# Intersystem crossing from the $^3E$ fine-structure states of NV$^-$

A centre in the triplet $^3E$ crosses to the singlet $^1A_1$ when spin-orbit coupling changes the spin and vibrations take up the released electronic energy. The rate depends on the fine-structure state:

- $A_1$ crosses at first order in the transverse spin-orbit coupling, with rate $4\pi\hbar\lambda_\perp^2F(\Delta)$.
- $E_1$ and $E_2$ cross with the help of one $e$ phonon.
- $A_2$ does not cross with zero or one $e$ phonon.
- The two $m_s=0$ states do not cross at first order in $\lambda_\perp$.

This page derives these statements and then averages the rates over the orbital states, as needed at room temperature.

## 1. Premises and conventions

**Electronic states.** The centre has $C_{3v}$ symmetry with axis $z$. It is described by two holes in the orbitals $a$ (symmetry $A_1$) and $e_x,e_y$ (symmetry $E$). In $^3E$ one hole is in $a$ and one in $e$. In $^1A_1$ both holes are in $e$. Mixing with other configurations is left out.

**Spin-orbit coupling.** The transverse part is

$$H_\perp=\hbar\lambda_\perp\sum_{i=1,2}\left(l_x\sigma_x+l_y\sigma_y\right)_i ,$$

where $\sigma_{x,y}$ are Pauli matrices and $\lambda_\perp$ is an angular frequency. The operators $l_{x,y}$ act on $(e_x,e_y,a)$ as dimensionless angular momentum acts on $(p_x,p_y,p_z)$; the strength is contained in $\lambda_\perp$. Going from electrons to holes reverses the sign of $H_\perp$, which does not matter because the rates contain $\lambda_\perp^2$.

**Energies.** $\Delta>0$ is the energy of $^3E$ above $^1A_1$, each taken in its vibrational ground state. Fine-structure splittings are set to zero in all energy balances.

**Vibrations.** The $a_1$ vibrations have the same potential for all $^3E$ states and a displaced one for $^1A_1$. The $e$ phonons couple linearly to the orbital doublet of $^3E$ and do not couple to $^1A_1$. The two kinds are independent, and both are in thermal equilibrium at temperature $T$ before the crossing.

**Orders kept.** Rates are calculated to order $\lambda_\perp^2$ and to second order in the $e$-phonon coupling.

**Orbital averaging.** Phonon-driven orbital relaxation is fast compared with crossing and conserves $m_s$. The four states with $m_s=\pm1$ are taken as equally populated within their group, and so are the two states with $m_s=0$.

## 2. The six triplet states

Define the circular orbitals

$$e_+=-\frac{e_x+ie_y}{\sqrt2},\qquad e_-=\frac{e_x-ie_y}{\sqrt2}.$$

They have $m_l=\pm1$, while $a$ has $m_l=0$. Write $|p\,q|$ for the normalised determinant of two spin-orbitals. The states with $m_s=\pm1$ are

$$|e_\pm,+1\rangle=|e_\pm{\uparrow}\;a{\uparrow}|,\qquad |e_\pm,-1\rangle=|e_\pm{\downarrow}\;a{\downarrow}| .$$

A rotation by $2\pi/3$ multiplies a state by $e^{-2\pi i j/3}$ with $j=m_l+m_s$. This sorts the states:

- $|e_-,+1\rangle$ and $|e_+,-1\rangle$ have $j=0$ and are unchanged by the rotation. A mirror plane containing $z$ reverses $m_l$ and $m_s$, so it exchanges the two up to a phase. One combination is therefore even ($A_1$) and the orthogonal one odd ($A_2$).
- $|e_+,+1\rangle$ and $|e_-,-1\rangle$ have $j=\pm2$, which is equivalent to $\mp1$ modulo 3. They form an $E$ pair, whose orthonormal combinations are $E_1$ and $E_2$.
- The two states with $m_s=0$ have $j=\pm1$ and form another $E$ pair, $E_x$ and $E_y$.

The next step fixes the sign in the $A_1$ combination.

## 3. Which state couples to the singlet

With $l_\pm=l_x\pm il_y$ and $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$,

$$l_x\sigma_x+l_y\sigma_y=l_+\sigma_-+l_-\sigma_+ .$$

The angular-momentum matrix elements $l_\pm a=\sqrt2\,e_\pm$ then give

$$a{\uparrow}\to\sqrt2\,e_+{\downarrow},\qquad a{\downarrow}\to\sqrt2\,e_-{\uparrow}.$$

The final state has both holes in $e$, so the hole in $a$ must be the one that moves. The singlet is, up to an overall sign,

$$|{}^1A_1\rangle=\frac{|e_+{\uparrow}\;e_-{\downarrow}|+|e_-{\uparrow}\;e_+{\downarrow}|}{\sqrt2}.$$

Now apply $H_\perp$ to each triplet state and keep the part with both holes in $e$.

**States with $j=0$.** The first gives

$$|e_-,+1\rangle\to\sqrt2\,\hbar\lambda_\perp\,|e_-{\uparrow}\;e_+{\downarrow}| ,$$

whose overlap with the singlet is $\hbar\lambda_\perp$. The second gives

$$|e_+,-1\rangle\to\sqrt2\,\hbar\lambda_\perp\,|e_+{\downarrow}\;e_-{\uparrow}|=-\sqrt2\,\hbar\lambda_\perp\,|e_-{\uparrow}\;e_+{\downarrow}| ,$$

whose overlap is $-\hbar\lambda_\perp$. The minus sign comes from exchanging the columns of the determinant.

The combination that couples is thus

$$|A_1\rangle=\frac{|e_-,+1\rangle-|e_+,-1\rangle}{\sqrt2},\qquad \langle{}^1A_1|H_\perp|A_1\rangle=\sqrt2\,\hbar\lambda_\perp .$$

It has symmetry $A_1$, because $H_\perp$ is invariant and the singlet is totally symmetric. The sum of the two states is $|A_2\rangle$, and its two contributions cancel.

**States $E_{1,2}$.** $|e_+,+1\rangle$ gives $|e_+{\uparrow}\;e_+{\downarrow}|$, and $|e_-,-1\rangle$ gives a multiple of $|e_-{\uparrow}\;e_-{\downarrow}|$. Both are orthogonal to $|{}^1A_1\rangle$.

**States with $m_s=0$.** Their spin part is the symmetric combination

$$\frac{|e_\pm{\uparrow}\;a{\downarrow}|+|e_\pm{\downarrow}\;a{\uparrow}|}{\sqrt2}.$$

Moving the hole from $a$ gives $|e_\pm{\uparrow}\;e_-{\uparrow}|$ and $|e_\pm{\downarrow}\;e_+{\downarrow}|$. These have parallel spins or vanish, so their overlap with the singlet is zero.

## 4. The direct rate from $A_1$

Let $|i\rangle$ be an $a_1$ vibrational state of $^3E$ with energy $\varepsilon_i$ and thermal probability $p_i$. Let $|f\rangle$ be one of $^1A_1$ with energy $\varepsilon_f$. Both energies are measured from the respective vibrational ground state. Define the overlap function

$$F(E)=\sum_{i,f}p_i\,|\langle f|i\rangle|^2\,\delta(E+\varepsilon_i-\varepsilon_f).$$

It has the unit of inverse energy and integrates to 1, because the states $|f\rangle$ are complete. It is taken as smooth, as required for Fermi's golden rule. The electronic matrix element does not depend on the vibrations, so the rule gives

$$\Gamma_0\equiv\frac{2\pi}{\hbar}\left(\sqrt2\,\hbar\lambda_\perp\right)^2F(\Delta)=4\pi\hbar\lambda_\perp^2F(\Delta).$$

This is $\Gamma_{A_1}$ at leading order. Without $e$ phonons, the other five rates vanish.

## 5. How $e$ phonons mix the orbitals

The $e$ phonons come in degenerate pairs. Pair $k$ has frequency $\omega_k$ and two rows $r=1,2$. Linear coupling to the orbital doublet is

$$V=\sum_{k,r}\hbar g_k\,\tau_r\,(b_{kr}+b_{kr}^\dagger),$$

$$\tau_1=|e_x\rangle\langle e_x|-|e_y\rangle\langle e_y|,\qquad \tau_2=|e_x\rangle\langle e_y|+|e_y\rangle\langle e_x| .$$

Symmetry makes $g_k$ the same for both rows. Inserting $e_x=(e_--e_+)/\sqrt2$ and $e_y=i(e_++e_-)/\sqrt2$ gives

$$\tau_1=-\big(|e_+\rangle\langle e_-|+|e_-\rangle\langle e_+|\big),\qquad \tau_2=i\big(|e_+\rangle\langle e_-|-|e_-\rangle\langle e_+|\big).$$

Each $\tau_r$ exchanges $e_+$ and $e_-$ and leaves the spin alone. It therefore turns the $j=0$ states into the $E_{1,2}$ pair and back. Explicitly,

$$\tau_1|A_1\rangle=-\frac{|e_+,+1\rangle-|e_-,-1\rangle}{\sqrt2},\qquad \tau_2|A_1\rangle=i\,\frac{|e_+,+1\rangle+|e_-,-1\rangle}{\sqrt2}.$$

These two vectors are orthonormal and span the $E_{1,2}$ pair. Hence

$$\sum_r\tau_r|A_1\rangle\langle A_1|\tau_r=P_{E_{1,2}},$$

the projector on that pair. For any normalised state $|E\rangle$ in it, this means

$$\sum_r|\langle A_1|\tau_r|E\rangle|^2=1 .$$

The same sum is zero for $A_2$, which explains why one phonon does not open its crossing.

## 6. Phonon-dressed states

Let $H_0$ contain the phonon energies and the common electronic energy of $^3E$. Choose

$$G=\sum_{k,r}\frac{g_k}{\omega_k}\,\tau_r\,(b_{kr}^\dagger-b_{kr}).$$

From $[b^\dagger b,\,b^\dagger-b]=b^\dagger+b$ follows $[H_0,G]=V$. Expanding the transformed Hamiltonian then removes the coupling at first order:

$$e^{G}(H_0+V)e^{-G}=H_0+\tfrac12[G,V]+O(g^3).$$

The remaining second-order term has two parts. For equal rows, $[b^\dagger-b,\,b+b^\dagger]=-2$ and $\tau_r^2=1$ give the shift $-2\sum_k\hbar g_k^2/\omega_k$, which is common to all $^3E$ states and is included in $\Delta$. For different rows, the term contains $[\tau_1,\tau_2]$ and changes two phonon numbers. It transfers population between orbital states, a process already covered by the premise of orbital averaging. It does not change the crossing rates at order $g^2$.

The dressed states are $e^{-G}|\psi,n\rangle$, where $n$ stands for the phonon numbers. Expanding $e^{-G}$ to first order, a dressed $E$ state contains $\tau_r|E\rangle$ with amplitude

- $-(g_k/\omega_k)\sqrt{n_{kr}+1}$, with one phonon more;
- $+(g_k/\omega_k)\sqrt{n_{kr}}$, with one phonon less.

## 7. The rates from $E_1$ and $E_2$

The $A_1$ part of the dressed state crosses through the matrix element of Section 3. $G$ does not act on $^1A_1$, so the changed phonon number persists in the final state. If a phonon was added, $\Delta-\hbar\omega_k$ is left for the $a_1$ vibrations. If one was removed, $\Delta+\hbar\omega_k$ is available. The final phonon states are different, so probabilities add, not amplitudes. With the sum rule of Section 5 and thermal averaging,

$$\Gamma_{E}=4\pi\hbar\lambda_\perp^2\sum_k\frac{g_k^2}{\omega_k^2}\Big[(n_k+1)F(\Delta-\hbar\omega_k)+n_kF(\Delta+\hbar\omega_k)\Big],$$

$$n_k=\frac{1}{e^{\hbar\omega_k/k_BT}-1}.$$

For the phonon continuum, define the spectral density, with one term per degenerate pair:

$$J(\omega)=\sum_kg_k^2\,\delta(\omega-\omega_k)=\eta\,\omega^3\quad(0<\omega<\Omega).$$

The cubic form holds for long-wavelength acoustic phonons with linear dispersion, coupled through strain: the strain per phonon makes $g_k^2$ proportional to $\omega$, and the three-dimensional density of modes is proportional to $\omega^2$. The model uses this form up to a cutoff $\Omega<\Delta/\hbar$. The constant $\eta$ has the unit s$^2$. Dividing by $\Gamma_0$ gives

$$\frac{\Gamma_E}{\Gamma_0}=\frac{\eta}{F(\Delta)}\int_0^\Omega\omega\Big[(n+1)F(\Delta-\hbar\omega)+nF(\Delta+\hbar\omega)\Big]d\omega .$$

At $T\to0$, $n$ vanishes and phonon emission remains:

$$\frac{\Gamma_E}{\Gamma_{A_1}}=\frac{\eta\int_0^\Omega\omega\,F(\Delta-\hbar\omega)\,d\omega}{F(\Delta)} .$$

The prefactor is 1 for the definition of $J$ used here. Another normalisation of $J$ changes the prefactor and $\eta$ together.

For $m_s=0$ the dressing changes nothing: $G$ conserves $m_s$, and Section 3 showed that both orbital states with $m_s=0$ have zero coupling to the singlet. Their rate is therefore zero at first order in $\lambda_\perp$, whatever number of $e$ phonons takes part.

## 8. Orbital average at room temperature

The average contains $\Gamma_E$, which is of order $g^2$. The correction to $\Gamma_{A_1}$ of the same order must then be kept as well. The dressed $A_1$ state has lost part of its $A_1$ character. Using $\langle(b^\dagger-b)^2\rangle=-(2n+1)$ and $\tau_1^2+\tau_2^2=2$, the probability of finding the original state with unchanged phonon numbers is $1-W$, where

$$W=2\eta\int_0^\Omega\omega\,(2n+1)\,d\omega .$$

The lost part has $E_{1,2}$ character and does not couple to the singlet. Components of $A_1$ character with two changed phonon numbers have probabilities of order $g^4$. Hence, to order $g^2$,

$$\Gamma_{A_1}=\Gamma_0(1-W),\qquad \Gamma_{A_2}=0 .$$

With equal populations,

$$\bar\Gamma_{\pm1}=\tfrac14\left(\Gamma_{A_1}+\Gamma_{A_2}+2\Gamma_E\right).$$

Inserting the rates and collecting terms under one integral gives the final result:

$$\boxed{\bar\Gamma_{\pm1}=\pi\hbar\lambda_\perp^2\Big\{F(\Delta)+2\eta\int_0^\Omega\omega\Big[(n+1)\big(F(\Delta-\hbar\omega)-F(\Delta)\big)+n\big(F(\Delta+\hbar\omega)-F(\Delta)\big)\Big]d\omega\Big\}}$$

$$\bar\Gamma_0=0 .$$

If $F$ were constant from $\Delta-\hbar\Omega$ to $\Delta+\hbar\Omega$, the integral would vanish and $\bar\Gamma_{\pm1}$ would equal $\Gamma_0/4$. Phonon mixing then shares the $A_1$ character among the states without creating more of it. A change of the average requires $F$ to vary with energy.

## 9. A model for the overlap function

Take one effective $a_1$ mode of energy $\hbar\omega_0$ with operator $c$. In $^1A_1$ its potential is displaced, so that $c$ is replaced by $c+\sqrt S$ in the vibrational Hamiltonian; $S$ is the Huang–Rhys factor. The two vibrational Hamiltonians differ by

$$H_f-H_i=\hbar\omega_0\left[\sqrt S\,(c+c^\dagger)+S\right].$$

Because $(H_f-\varepsilon_i)|i\rangle=(H_f-H_i)|i\rangle$, the first two moments of $F$ are thermal averages of this difference and of its square. The mean and variance follow as

$$E_m=S\hbar\omega_0,\qquad s^2=S(\hbar\omega_0)^2\coth\frac{\hbar\omega_0}{2k_BT}.$$

The model replaces the discrete lines of this mode by a Gaussian with the same mean and variance:

$$F(E)=\frac{1}{\sqrt{2\pi s^2}}\exp\left[-\frac{(E-E_m)^2}{2s^2}\right].$$

## 10. Numerical illustration

Consider a model NV$^-$ centre at $T=$ 300 K. All its parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $\hbar\lambda_\perp$ | 0.02 meV |
| $\Delta$ | 0.4 eV |
| $S$ | 3 |
| $\hbar\omega_0$ | 60 meV |
| $\eta/\hbar^2$ | 40 eV$^{-2}$ |
| $\hbar\Omega$ | 50 meV |

**Overlap function.** The mean is $E_m=$ 180 meV and the standard deviation is $s=$ 115 meV. At the gap, $F(\Delta)=$ 0.552 eV$^{-1}$.

**Leading-order $A_1$ rate.** The result of Section 4 gives $\Gamma_0=4\pi(\hbar\lambda_\perp)^2F(\Delta)/\hbar=$ 4.22 × 10⁶ s$^{-1}$.

**Phonon integrals.** With $E=\hbar\omega$, the measure becomes $\eta\,\omega\,d\omega=(\eta/\hbar^2)E\,dE$. Numerical integration gives $W=$ 0.228, less than one quarter, and $\Gamma_E/\Gamma_0=$ 0.152.

| State | Rate to order $g^2$ (s$^{-1}$) |
|---|---|
| $A_1$ | 3.26 × 10⁶ |
| $A_2$ | 0 |
| $E_1$, $E_2$ (each) | 6.42 × 10⁵ |
| $E_x$, $E_y$ (each) | 0 |

**Orbital average.** The boxed formula gives $\bar\Gamma_{\pm1}=$ 1.14 × 10⁶ s$^{-1}$, which is 0.269 of $\Gamma_0$. This is slightly more than one quarter, since the model's $F$ gives phonon emission more weight than the unshifted crossing. Leaving out the loss $W$ would have given 0.326 of $\Gamma_0$ and so overstated the average. For $m_s=0$ the averaged rate is zero at this order, so in this model the crossing at 300 K empties the $m_s=\pm1$ states selectively, with a mean crossing time of 881 ns.

The plot below shows the averaged rate $\bar\Gamma_{\pm1}$ and the phonon-assisted rate $\Gamma_E$ against the gap $\Delta$, each divided by $\Gamma_0$ at the same gap, with $T=$ 300 K and the other parameters as in the table of assumed values. The average crosses one quarter slightly above $E_m$, where $F$ has its maximum. At larger gaps both ratios rise, because $F$ falls with energy there and phonon emission gains weight.

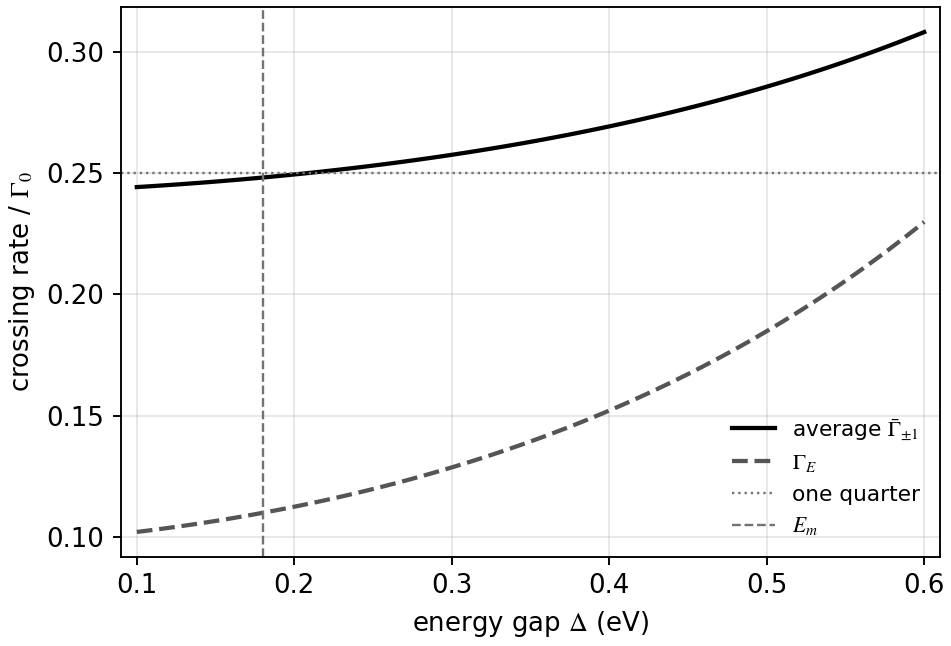

